Let's add up electron spins one at a time. The total so far is $j$, greater than zero and measured in units of $\hbar$. The next electron raises it by ½, and the one after lowers it back to $j$. "Down, then up" would also have ended at $j$. Now exchange the spins of those two electrons. If that simply turned one order into the other, we'd call it a pure swap. The exact rules for adding spins say that some of the original order stays behind.

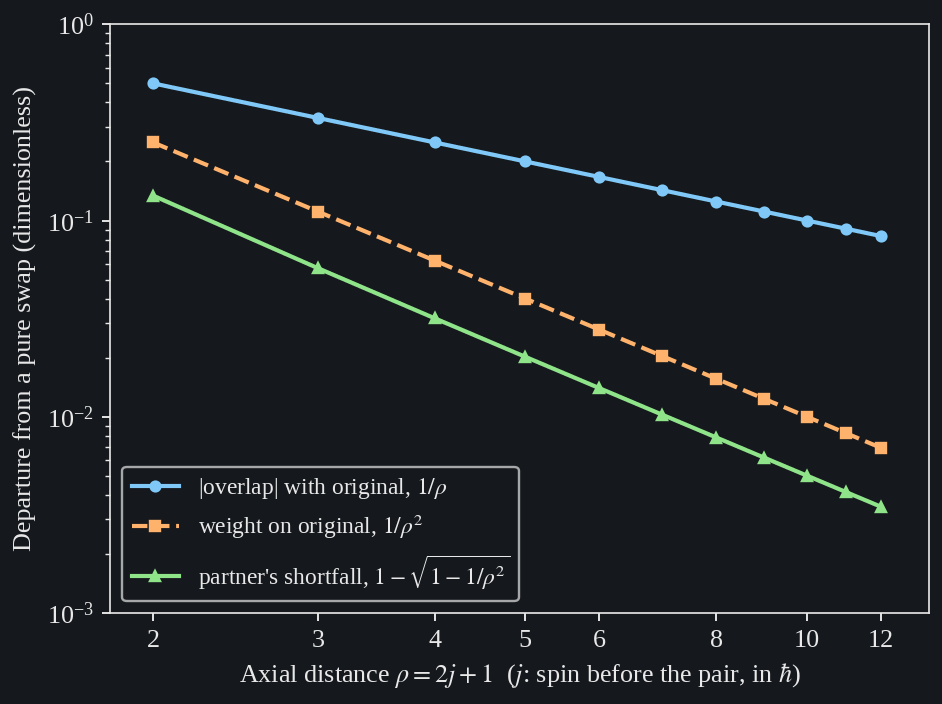

Start with the blue line. Picture two perpendicular axes, one for the original order and one for the reversed order. The exchanged state is an arrow of length one, and blue shows the size of its component along the original axis. Moving right means a larger spin $j$ before the pair, and the arrow turns closer to the reversed axis.

Now orange. Square the blue component and you have the probability of still finding the original order. Squaring doubles the slope on these logarithmic axes. Follow orange down to $10^{-2}$, one chance in a hundred, and read off $\rho$ below it. Subtract one, halve, and you get $j = 9/2$. Each electron brings only ½, so at least nine must come before the pair to make the swap that clean.

Green adds the other axis: how far the arrow's component along the reversed order falls short of one. Call the orange value $w$. Pythagoras gives that component as $\sqrt{1-w}$, which for small $w$ is about $1-w/2$. So green should run at half the height of orange, and on a logarithmic scale "half" is a fixed step down. Look along the two lines: the step hardly changes.

Stay at the $\rho$ you just read and compare blue with green. Blue is about twenty times larger. Think of a pole leaning slightly: its tip has moved sideways quite noticeably, while it has lost almost no height. A nearly perfect partner component can therefore sit beside a leftover amplitude that is far from negligible.